# Recoil density of a hard-sphere cascade: limits and scaling

**Student:** How can we count the atoms that a primary recoil of energy $E$ sets in motion without any material data?

**Lecturer:** Take a model: identical classical hard spheres of diameter $d$ in an infinite, dilute, random medium. Collisions are binary and elastic, struck atoms start at rest, and nothing is lost to binding or electrons. Let $F(E,E_0)\,dE_0$ be the mean number of atoms set in motion with initial energy in $dE_0$. We exclude the primary and do not recount deflected projectiles.

**Student:** Surely mass and density matter.

**Lecturer:** They set flight times and path lengths, which do not affect the count. Impact parameter $b$ transfers $T=E(1-b^2/d^2)$. Since $b^2$ is uniformly distributed, $T$ is uniform on $(0,E)$. No further energy scale appears, so dimensional analysis gives $F=f(E_0/E)/E$.

**Student:** That leaves $f$ arbitrary.

**Lecturer:** The first collision fixes it. It contributes a recoil with density $1/E$ and starts independent cascades at $T$ and $E-T$, which contribute equally on average. Atoms below $E_0$ contribute nothing, so

$$F(E,E_0)=\frac1E+\frac2E\int_{E_0}^{E}F(T,E_0)\,dT.$$

Multiplying by $E$ and differentiating gives $E\,\partial F/\partial E=F$, hence $F\propto E$. As $E$ approaches $E_0$ from above, $F\to1/E_0$. Therefore

$$\boxed{F(E,E_0)=\frac{E}{E_0^2}},\qquad 0<E_0<E.$$

**Student:** A pure power law has no crossover.

**Lecturer:** Its composition has one. To count direct recoils, those struck by the primary itself, replace the 2 by 1. Then $\partial F_d/\partial E=0$, so $F_d=1/E_0$. Their share is $E_0/E$: it vanishes for small $E_0$ and dominates above $E_0=E/2$. Near the top, with $\delta=1-E_0/E\ll1$,

$$EF=1+2\delta+3\delta^2+\dots,\qquad EF_d=1+\delta+\dots$$

The 1 is the first collision. One $\delta$ comes from the primary's later collisions, the other from collisions made by recoils.

**Student:** But the total number diverges!

**Lecturer:** Without binding, arbitrarily small transfers count. Introduce a counting threshold $U<E$. Integrating $F$, $F_d$ and $E_0F$ from $U$ to $E$ gives the number, the direct number and the summed initial energy:

$$N=\frac EU-1,\qquad N_d=\ln\frac EU,\qquad S=E\ln\frac EU.$$

**Student:** Then $S$ exceeds $E$ for $U<E/e$. You have created energy.

**Lecturer:** Each collision conserves energy. The sum $S$ counts it again whenever a recoil hands it on.

**Student:** And the limits in $E$ and $U$?

**Lecturer:** Their ratio controls both. Near threshold, with $\eta=1-U/E\ll1$, the number and mean initial energy are

$$N=\eta+\eta^2+\dots,\qquad \frac SN=E\left(1-\frac\eta2+\dots\right).$$

For $E\gg U$, $N$ approaches $E/U$ with relative correction $-U/E$, and

$$\frac SN=U\ln\frac EU\left(1+\frac UE+\dots\right).$$

Raising $E$ multiplies the recoils linearly, while their mean energy grows logarithmically. Direct and indirect recoils are equally numerous when $y=E/U>1$ solves $y-1=2\ln y$, giving $y$ = 3.51.

**Student:** Now give me numbers for 200 eV in aluminium.

**Lecturer:** With two assumed thresholds, the model gives:

| $U$ (eV) | $N$ | $N_d$ | $S$ (eV) | $S/N$ (eV) |
|---|---|---|---|---|
| 25 | 7 | 2.08 | 416 | 59.4 |
| 4 | 49 | 3.91 | 782 | 16.0 |

Direct recoils dominate the density above $E_0$ = 100 eV. The sum $S$ exceeds $E$ for thresholds below 73.6 eV, and indirect recoils form the majority for thresholds below 56.9 eV, which includes both rows.

Who sets the counted atoms in motion, the primary or its recoils? The plot shows the total, direct and indirect numbers against the threshold $U$ at fixed $E$ = 200 eV, with the two rows of the table as points on $N$. At high thresholds the primary strikes most of them itself, but $N_d$ grows only logarithmically as $U$ falls, so the indirect recoils overtake it at 56.9 eV and carry the total toward $E/U$.

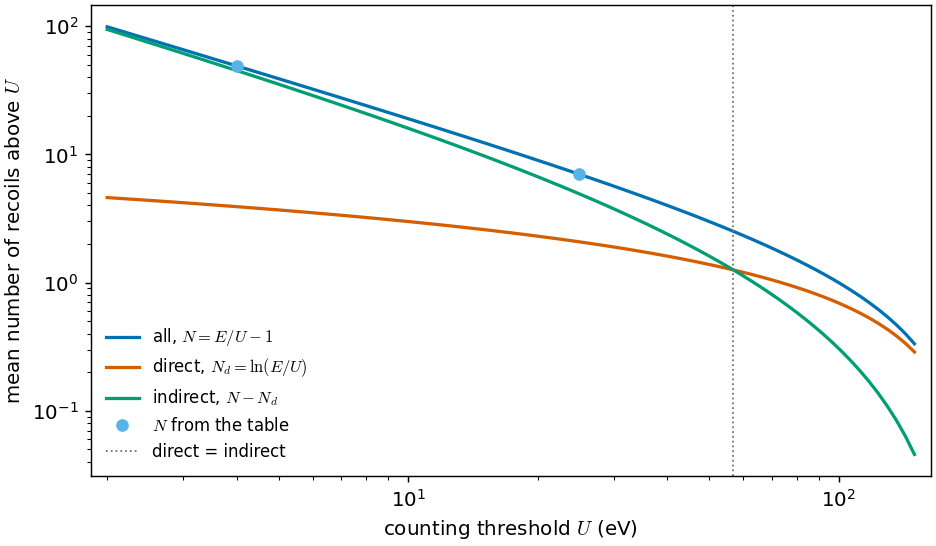

